# Kambe vector coupling in spin clusters

If the exchange Hamiltonian of a cluster is a linear combination of commuting squares of partial spins, its eigenvalues follow from the quantum numbers of those partial spins, and its eigenfunctions from Clebsch–Gordan coefficients. This entry derives the solution for the trimer and the butterfly tetramer, the condition on the exchange constants that permits it, and the resulting ground state and magnetic moment.

## Premises and conventions

The results hold under the following premises.

**Spins.** Site $i$ carries a spin operator $\mathbf S_i$, measured in units of $\hbar$, with a fixed quantum number $s_i\ge 1/2$. We write $x_i=s_i(s_i+1)$, so that $\mathbf S_i^2=x_i$. The state space is the tensor product of the site spaces and has dimension $D=\prod_i(2s_i+1)$. Greek indices label Cartesian components and are summed when repeated. The components obey

$$[S_i^\alpha,S_j^\beta]=i\,\delta_{ij}\,\epsilon_{\alpha\beta\gamma}S_i^\gamma .\tag{1}$$

**Exchange.** The interaction is isotropic and bilinear, with real constants $J_{ij}=J_{ji}$:

$$H=-2\sum_{i<j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j .\tag{2}$$

Each pair is counted once. A positive constant is ferromagnetic and a negative one antiferromagnetic.

**Geometry.** In the butterfly, sites 1 and 3 form the body and sites 2 and 4 the wing tips. The four body–wing bonds have the constant $J$, the body bond has the constant $J'$, and the wing tips are not coupled to each other:

$$H_4=-2J(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3+\mathbf S_3\cdot\mathbf S_4+\mathbf S_4\cdot\mathbf S_1)-2J'\,\mathbf S_1\cdot\mathbf S_3 .\tag{3}$$

Removing site 4 leaves the trimer

$$H_3=-2J(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3)-2J'\,\mathbf S_1\cdot\mathbf S_3 .\tag{4}$$

**Partial spins.** We define $\mathbf S_{13}=\mathbf S_1+\mathbf S_3$, $\mathbf S_{24}=\mathbf S_2+\mathbf S_4$ and the total spin $\mathbf S=\sum_i\mathbf S_i$. The eigenvalues of $\mathbf S_{13}^2$, $\mathbf S_{24}^2$, $\mathbf S^2$ and $S^z$ are written $a(a+1)$, $b(b+1)$, $S(S+1)$ and $M$. Ladder operators are $S^\pm=S^x\pm iS^y$, and Clebsch–Gordan coefficients have the Condon–Shortley phases.

## Statement

**A. Spectrum.** The eigenvalues of the butterfly Hamiltonian (3) are

$$E(a,b,S)=-J\,[S(S+1)-a(a+1)-b(b+1)]-J'\,[a(a+1)-x_1-x_3].\tag{5}$$

There is one multiplet of $2S+1$ states for each triple $(a,b,S)$ in the ranges

$$|s_1-s_3|\le a\le s_1+s_3,\qquad |s_2-s_4|\le b\le s_2+s_4,\qquad |a-b|\le S\le a+b,\tag{6}$$

each traversed in unit steps. The eigenvalues of the trimer Hamiltonian (4) are

$$E(a,S)=-J\,[S(S+1)-a(a+1)-s_2(s_2+1)]-J'\,[a(a+1)-s_1(s_1+1)-s_3(s_3+1)],\tag{7}$$

with the same range of $a$ and with $|a-s_2|\le S\le a+s_2$. In both clusters the eigenfunctions can be chosen independent of $J$ and $J'$.

**B. Condition.** For the general Hamiltonian (2),

$$[\mathbf S_{13}^2,H]=-4i\sum_{k\ne1,3}(J_{1k}-J_{3k})\;\mathbf S_1\cdot(\mathbf S_3\times\mathbf S_k).\tag{8}$$

The square of the partial spin commutes with $H$ if and only if $J_{1k}=J_{3k}$ for every other site $k$.

**C. Nested couplings.** Let a cluster be assembled from single sites by steps $\nu$, each of which joins two disjoint groups $P_\nu$ and $Q_\nu$, until one group contains all sites. Suppose that every bond between $P_\nu$ and $Q_\nu$ has the same constant $J_\nu$. Then

$$E=-\sum_\nu J_\nu\,[k_\nu(k_\nu+1)-p_\nu(p_\nu+1)-q_\nu(q_\nu+1)],\tag{9}$$

where $p_\nu$, $q_\nu$ and $k_\nu$ are the spin quantum numbers of $P_\nu$, $Q_\nu$ and their union, and $|p_\nu-q_\nu|\le k_\nu\le p_\nu+q_\nu$.

**D. Ground level.** Let the butterfly have four equal spins $s$ and $J<0$, and put $r=J'/J$. Its ground level is given by the following table. At a boundary between two ranges the two adjoining levels are degenerate.

| Range of $r$ | $a$ | $b$ | $S$ |
|---|---|---|---|
| $r<\dfrac{2s+1}{2s}$ | $2s$ | $2s$ | $0$ |
| $\dfrac{2s+1}{a+1}<r<\dfrac{2s+1}{a}$ | one of $1,\dots,2s-1$ | $2s$ | $2s-a$ |
| $r>2s+1$ | $0$ | all of $0,\dots,2s$ | $b$ |

**E. Magnetic response.** Let all sites have the same isotropic factor $g>0$, so that a field $B$ along $z$ adds $g\mu_BBS^z$ to $H_4$. In canonical equilibrium at temperature $T$, the mean moment $\langle\mu_z\rangle$ of one cluster has the zero-field slope $\mu_{\rm eff}^2/(3k_BT)$, where

$$\mu_{\rm eff}^2=g^2\mu_B^2\;\frac{\sum_{a,b,S}S(S+1)(2S+1)\,e^{-E(a,b,S)/k_BT}}{\sum_{a,b,S}(2S+1)\,e^{-E(a,b,S)/k_BT}} .\tag{10}$$

## Proof

### 1. The Hamiltonian as a sum of squares

For a set $P$ of sites let $\mathbf S_P=\sum_{i\in P}\mathbf S_i$. Summing (1) over $i$ and $j$ in $P$ gives $[S_P^\alpha,S_P^\beta]=i\epsilon_{\alpha\beta\gamma}S_P^\gamma$, so each partial spin is an angular momentum. If $P$ and $Q$ are disjoint, the components of $\mathbf S_P$ commute with those of $\mathbf S_Q$. The two cross terms in the square of $\mathbf S_P+\mathbf S_Q$ are then equal, and

$$2\,\mathbf S_P\cdot\mathbf S_Q=\mathbf S_{P\cup Q}^2-\mathbf S_P^2-\mathbf S_Q^2 .\tag{11}$$

For the body bond this reads $2\,\mathbf S_1\cdot\mathbf S_3=\mathbf S_{13}^2-x_1-x_3$. The four body–wing products in (3) share one constant, and their sum factorises as

$$(\mathbf S_1+\mathbf S_3)\cdot(\mathbf S_2+\mathbf S_4)=\mathbf S_{13}\cdot\mathbf S_{24}=\tfrac12\left(\mathbf S^2-\mathbf S_{13}^2-\mathbf S_{24}^2\right).$$

Inserting both relations in (3) gives

$$H_4=-J\left(\mathbf S^2-\mathbf S_{13}^2-\mathbf S_{24}^2\right)-J'\left(\mathbf S_{13}^2-x_1-x_3\right).\tag{12}$$

### 2. The squares commute

The square of an angular momentum commutes with its components:

$$[S_P^\alpha,\mathbf S_P^2]=i\epsilon_{\alpha\beta\gamma}\left(S_P^\gamma S_P^\beta+S_P^\beta S_P^\gamma\right)=0,$$

because the bracket is symmetric in $\beta$ and $\gamma$ while $\epsilon_{\alpha\beta\gamma}$ is antisymmetric.

Now let $P$ be contained in a larger set $Q$. Then $\mathbf S_Q$ is the sum of $\mathbf S_P$ and of spins outside $P$. The operator $\mathbf S_P^2$ commutes with the first part by the relation just shown, and with the second part by (1). It therefore commutes with every component of $\mathbf S_Q$, and hence with $\mathbf S_Q^2$. If $P$ and $Q$ are disjoint, their squares commute by (1) directly. Thus *the squares of two partial spins commute whenever their sets of sites are nested or disjoint*.

The sets $\{1,3\}$ and $\{2,4\}$ are disjoint, and both lie in the whole cluster. Hence $\mathbf S_{13}^2$, $\mathbf S_{24}^2$, $\mathbf S^2$ and $S^z$ commute with one another and, by (12), with $H_4$.

The vector $\mathbf S_{13}$ itself is not conserved when $J\ne0$. To see this, write

$$\mathbf S_{13}\cdot\mathbf S_{24}=S_{13}^zS_{24}^z+\tfrac12\left(S_{13}^+S_{24}^-+S_{13}^-S_{24}^+\right)$$

and use $[S_{13}^z,S_{13}^\pm]=\pm S_{13}^\pm$. The $J'$ term commutes with $S_{13}^z$, so

$$[S_{13}^z,H_4]=-J\left(S_{13}^+S_{24}^--S_{13}^-S_{24}^+\right).$$

The two terms on the right transfer one unit of spin projection between body and wings in opposite directions and do not cancel. The quantity that must commute with the Hamiltonian is therefore the square of the partial spin.

### 3. Eigenfunctions and their completeness

By the Clebsch–Gordan theorem, the product of two multiplets $j_1$ and $j_2$ contains each multiplet $j=|j_1-j_2|,\dots,j_1+j_2$ once, and the transformation to the coupled states is unitary. Apply the theorem to the body, to the wing tips, and then to the two resultants. This gives the ranges (6) and the states

$$|a\,b\,S\,M\rangle=\sum_{m_1+m_2+m_3+m_4=M}\langle s_1m_1\,s_3m_3|a\,m_a\rangle\,\langle s_2m_2\,s_4m_4|b\,m_b\rangle\,\langle a\,m_a\,b\,m_b|S\,M\rangle\;|m_1m_2m_3m_4\rangle ,\tag{13}$$

where $m_i$ is the eigenvalue of $S_i^z$, $m_a=m_1+m_3$ and $m_b=m_2+m_4$. The last coupling superposes states with the same $a$ and $b$, so (13) remains an eigenstate of $\mathbf S_{13}^2$ and $\mathbf S_{24}^2$ while becoming one of $\mathbf S^2$ and $S^z$.

The states (13) are orthonormal, since they arise from the product basis by unitary transformations. To count them, write $2S+1=(S+1)^2-S^2$, which makes the sum over $S$ telescope:

$$\sum_{S=|a-b|}^{a+b}(2S+1)=(a+b+1)^2-(a-b)^2=(2a+1)(2b+1).$$

The same identity applied to the sums over $a$ and $b$ gives

$$\sum_a(2a+1)\sum_b(2b+1)=(2s_1+1)(2s_3+1)(2s_2+1)(2s_4+1)=D .$$

The states (13) thus form a basis of the whole space.

### 4. Eigenvalues: proof of A

Acting on a state (13), each square in (12) is replaced by its eigenvalue. This yields (5), and by completeness there are no further eigenvalues. The energy does not contain $M$, so each triple $(a,b,S)$ contributes $2S+1$ states. The coefficients in (13) contain neither $J$ nor $J'$, so the same basis diagonalises $H_4$ for all values of the two constants.

For the trimer, steps 1 to 3 apply with $\mathbf S_2$ in place of $\mathbf S_{24}$. The quantum number $b$ then takes the single value $s_2$, and (5) becomes (7).

At fixed $a$ and $b$, subtraction of neighbouring levels gives the interval rule

$$E(a,b,S)-E(a,b,S-1)=-2JS .\tag{14}$$

Within such a family the smallest total spin lies lowest for $J<0$, and the largest for $J>0$.

### 5. The condition on the constants: proof of B

Since $\mathbf S_{13}^2=x_1+x_3+2\,\mathbf S_1\cdot\mathbf S_3$, we need the commutator of $\mathbf S_1\cdot\mathbf S_3$ with each term of (2). It commutes with itself and with all bonds that contain neither site 1 nor site 3. For a third site $k$ define

$$T_k=\mathbf S_1\cdot(\mathbf S_3\times\mathbf S_k)=\epsilon_{\alpha\beta\gamma}S_1^\alpha S_3^\beta S_k^\gamma .$$

The three factors belong to different sites and may be written in any order. From (1),

$$[\mathbf S_1\cdot\mathbf S_3,\;\mathbf S_1\cdot\mathbf S_k]=i\epsilon_{\alpha\beta\gamma}S_3^\alpha S_k^\beta S_1^\gamma=iT_k,$$

$$[\mathbf S_1\cdot\mathbf S_3,\;\mathbf S_3\cdot\mathbf S_k]=i\epsilon_{\alpha\beta\gamma}S_1^\alpha S_k^\beta S_3^\gamma=-iT_k .$$

Multiplying these by $-4J_{1k}$ and $-4J_{3k}$, adding, and summing over $k$ gives (8). The equalities $J_{1k}=J_{3k}$ are therefore sufficient.

To show that they are necessary, we prove that the $T_k$ are linearly independent. Let $\operatorname{tr}$ denote the trace over one site. Each spin component is proportional to a commutator, so $\operatorname{tr}S_i^\alpha=0$. A rotation acts on the site space as a similarity transformation, so $\operatorname{tr}(S_i^\alpha S_i^\beta)$ is a rotationally invariant tensor and is proportional to $\delta_{\alpha\beta}$. Its contraction is $(2s_i+1)x_i$, and hence

$$\operatorname{tr}(S_i^\alpha S_i^\beta)=\tfrac13(2s_i+1)\,x_i\,\delta_{\alpha\beta}.$$

The trace $\operatorname{Tr}$ over the cluster factorises into site traces. For $k\ne l$ the product $T_kT_l$ contains a single component of $\mathbf S_k$, and its trace vanishes. For $k=l$ the three site traces contract the two Levi-Civita symbols to $\epsilon_{\alpha\beta\gamma}\epsilon_{\alpha\beta\gamma}=6$. Therefore

$$\operatorname{Tr}(T_kT_l)=\tfrac29\,D\,x_1x_3x_k\,\delta_{kl}.$$

Multiplying (8) by $T_l$ and taking the trace now isolates one term:

$$\operatorname{Tr}\left(T_l\,[\mathbf S_{13}^2,H]\right)=-\tfrac{8i}{9}\,D\,x_1x_3x_l\,(J_{1l}-J_{3l}).$$

All $x_i$ are positive, so a vanishing commutator forces $J_{1l}=J_{3l}$ for each $l$. This proves B.

In a four-site cluster, conservation of $\mathbf S_{13}^2$ requires $J_{12}=J_{23}$ and $J_{14}=J_{34}$. Conservation of $\mathbf S_{24}^2$ requires, by the same argument, $J_{12}=J_{14}$ and $J_{23}=J_{34}$. Operators that are diagonal in a common basis commute, so the basis (13) cannot diagonalise $H$ unless all four body–wing constants are equal. No condition falls on $J_{13}$ or $J_{24}$.

### 6. Nested couplings: proof of C

Each pair of sites is brought into a common group at one step of the assembly. The sum (2) can therefore be ordered by steps, and (11) applies to each:

$$H=-2\sum_\nu J_\nu\,\mathbf S_{P_\nu}\cdot\mathbf S_{Q_\nu}=-\sum_\nu J_\nu\left(\mathbf S_{P_\nu\cup Q_\nu}^2-\mathbf S_{P_\nu}^2-\mathbf S_{Q_\nu}^2\right).$$

Any two groups that occur are nested or disjoint, so all these squares commute by step 2. One Clebsch–Gordan transformation for each step builds a complete common eigenbasis, as in step 3. Replacing the squares by their eigenvalues gives (9).

The butterfly is the case with the steps $\{1\}+\{3\}$, $\{2\}+\{4\}$ and $\{1,3\}+\{2,4\}$, whose constants are $J'$, $0$ and $J$. A coupling $J_{24}$ between the wing tips would add $-J_{24}[b(b+1)-x_2-x_4]$ to (5) and leave the states (13) unchanged.

### 7. The ground level: proof of D

For four equal spins, $a$ and $b$ run over the integers from $0$ to $2s$. With $J<0$ and $r=J'/J$, equation (5) becomes

$$\frac{E}{|J|}=S(S+1)-a(a+1)-b(b+1)+r\,[a(a+1)-2s(s+1)].$$

We minimise in turn over $S$, $b$ and $a$. By (14) the best total spin is $S=|a-b|$. For this value,

$$S(S+1)-a(a+1)-b(b+1)=\begin{cases}-2a(b+1), & b\ge a,\\ -2b(a+1), & b\le a.\end{cases}$$

For $a\ge1$ this expression decreases strictly with $b$ on both branches, which agree at $b=a$. The minimum is therefore at $b=2s$, with $S=2s-a$. For $a=0$ the expression is zero for every $b$, so all $(2s+1)^2$ states of the two wing tips have the same energy. In either case the lowest energy at given $a$, in units of $|J|$, is

$$\varepsilon(a)=-2a(2s+1)+r\,[a(a+1)-2s(s+1)].$$

Its successive differences are

$$\varepsilon(a)-\varepsilon(a-1)=2\,[ra-(2s+1)],\qquad a=1,\dots,2s .\tag{15}$$

If $r<(2s+1)/(2s)$, all these differences are negative and the minimum is at $a=2s$. If $r>2s+1$, all are positive and the minimum is at $a=0$. Between these bounds $r$ is positive, so the differences increase with $a$ and change sign once. The minimum is then at the value of $a$ for which $ra<2s+1<r(a+1)$. At a boundary one difference vanishes and two levels coincide. This proves D.

### 8. The magnetic moment: proof of E

The Zeeman term is diagonal in the basis (13) and shifts each energy by $g\mu_BBM$. The partition function is

$$Z=\sum_{a,b,S}\;\sum_{M=-S}^{S}\exp\left[-\frac{E(a,b,S)+g\mu_BBM}{k_BT}\right].$$

The mean moment is $\langle\mu_z\rangle=-g\mu_B\langle M\rangle=k_BT\,\partial\ln Z/\partial B$. A second derivative gives

$$\frac{\partial\langle\mu_z\rangle}{\partial B}=\frac{g^2\mu_B^2}{k_BT}\left(\langle M^2\rangle-\langle M\rangle^2\right).$$

At $B=0$ the states $M$ and $-M$ have equal weights, so $\langle M\rangle=0$. Within a multiplet,

$$\sum_{M=-S}^{S}M^2=\tfrac13S(S+1)(2S+1).$$

Hence $\langle M^2\rangle=\tfrac13\langle S(S+1)\rangle$, and the slope is $\mu_{\rm eff}^2/(3k_BT)$ with $\mu_{\rm eff}$ given by (10).

Two limits follow. If the ground level is a single multiplet of spin $S_0$, it takes all the weight as $T\to0$. As $T\to\infty$ all states have equal weight, and $\langle S(S+1)\rangle$ tends to $\operatorname{Tr}\mathbf S^2/D=\sum_ix_i$, since the products $\mathbf S_i\cdot\mathbf S_j$ with $i\ne j$ are traceless. Thus

$$\mu_{\rm eff}(0)=g\mu_B\sqrt{S_0(S_0+1)},\qquad \mu_{\rm eff}(\infty)=g\mu_B\sqrt{\textstyle\sum_ix_i}.\tag{16}$$

## Numerical illustration: a model Mn₄ butterfly

Consider a model of a butterfly of four manganese ions described by (3). Its assumed parameters are a spin $s$ = 2 on each site, $g$ = 2, a body–wing constant $J/k_B$ = −10 K and a body constant $J'/k_B$ = −32 K. All results below belong to this model.

**Multiplets.** Both $a$ and $b$ run from 0 to 4. The ranges (6) divide the 625 states into 85 multiplets:

| $S$ | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|---|
| Multiplets | 5 | 12 | 16 | 17 | 15 | 10 | 6 | 3 | 1 |

**Levels.** For $s=2$ the differences (15) vanish at $r=5/4$, $5/3$, $5/2$ and $5$. The model has $r$ = 3.2, between $5/2$ and $5$, so its ground multiplet is $(a,b,S)=(1,4,3)$. It has total spin 3 although both constants are antiferromagnetic. Equation (5) gives $E_0=10(J+J')$, that is, $E_0/k_B$ = -420 K. The six lowest levels are:

| $a$ | $b$ | $S$ | Number of states | $(E-E_0)/k_B$ in K |
|---|---|---|---|---|
| 1 | 4 | 3 | 7 | 0 |
| 1 | 3 | 2 | 5 | 20 |
| 2 | 4 | 2 | 5 | 28 |
| 0 | 0 to 4 | $b$ | 25 | 36 |
| 1 | 2 | 1 | 3 | 40 |
| 1 | 1 | 0 | 1 | 60 |

**Ground-state eigenfunction.** In terms of the states $|m_a,m_b\rangle$ with $a=1$ and $b=4$, the member $M=3$ of the ground multiplet has the form $c_{-1}|{-1},4\rangle+c_0|0,3\rangle+c_1|1,2\rangle$. It is annihilated by $S_{13}^++S_{24}^+$. A raising operator takes a state $|j,m\rangle$ to $\sqrt{j(j+1)-m(m+1)}\,|j,m+1\rangle$, so

$$\sqrt2\,c_{-1}+\sqrt8\,c_0=0,\qquad \sqrt2\,c_0+\sqrt{14}\,c_1=0 .$$

Normalising with $c_1>0$ gives

$$|1\,4\,3\,3\rangle=\frac{\sqrt7}{3}\,|{-1},4\rangle-\frac{\sqrt7}{6}\,|0,3\rangle+\frac16\,|1,2\rangle .$$

In this state $\langle S_{13}^z\rangle=c_1^2-c_{-1}^2$ = −0.75 and $\langle S_{24}^z\rangle=3-\langle S_{13}^z\rangle$ = 3.75. The mean spin of the body is opposed to that of the wing tips.

**Bond correlations.** By the exchange symmetry of the Clebsch–Gordan coefficients, interchanging sites 1 and 3 multiplies (13) by $(-1)^{2s-a}$, and interchanging sites 2 and 4 multiplies it by $(-1)^{2s-b}$. The four body–wing bonds therefore have equal expectation values, and (11) gives

$$\langle\mathbf S_1\cdot\mathbf S_2\rangle=\tfrac18[S(S+1)-a(a+1)-b(b+1)],\qquad \langle\mathbf S_1\cdot\mathbf S_3\rangle=\tfrac12a(a+1)-s(s+1).$$

In the ground multiplet these are -1.25 and -5.00. By (11), the lowest eigenvalue of a single product $\mathbf S_i\cdot\mathbf S_j$ belongs to the pair singlet and is $-s(s+1)$ = -6. Neither kind of bond reaches its own minimum in the ground state of the cluster.

**Effective moment.** Summing (10) over all multiplets gives the following values, with the two limits taken from (16).

| $T$ in K | $\to0$ | 5 | 20 | 50 | 100 | 300 | $\to\infty$ |
|---|---|---|---|---|---|---|---|
| $\mu_{\rm eff}/\mu_B$ | 6.93 | 6.90 | 6.45 | 6.39 | 6.70 | 7.95 | 9.80 |

On warming from zero temperature the moment first falls, because the first excited multiplet has $S=2$, below the ground-state value $S=3$. At 20 K it lies below both of its limits, so the effective moment of the model passes through a minimum at a finite temperature.

The effective moment from (10) is plotted against temperature for the model, which has $r$ = 3.2, and for the weaker body bonds $r=2$, $3/2$ and $1$, all with $s$ = 2, $g$ = 2 and $J/k_B$ = −10 K. On cooling, the curves level off at the values (16) for the ground-state spins $S_0=3$, $2$, $1$ and $0$ given by statement D, the model doing so after its shallow minimum. On heating, all four approach the same limit of 9.80 $\mu_B$, which does not depend on the exchange constants.

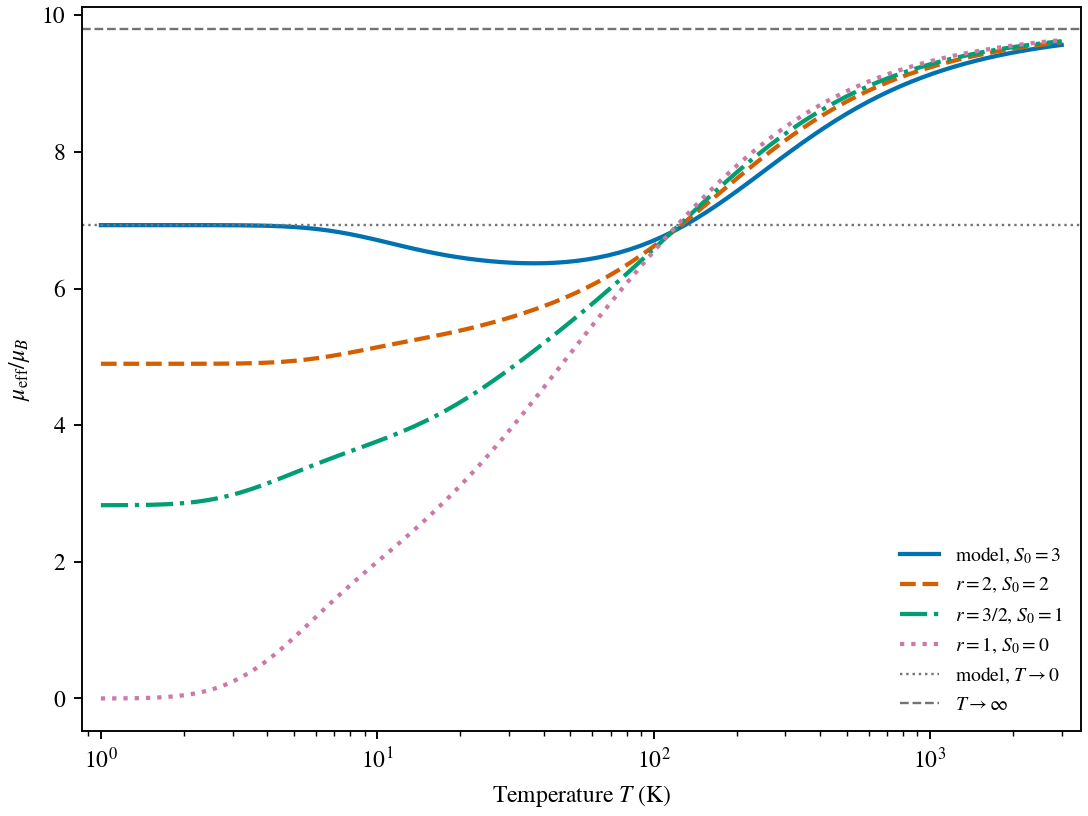

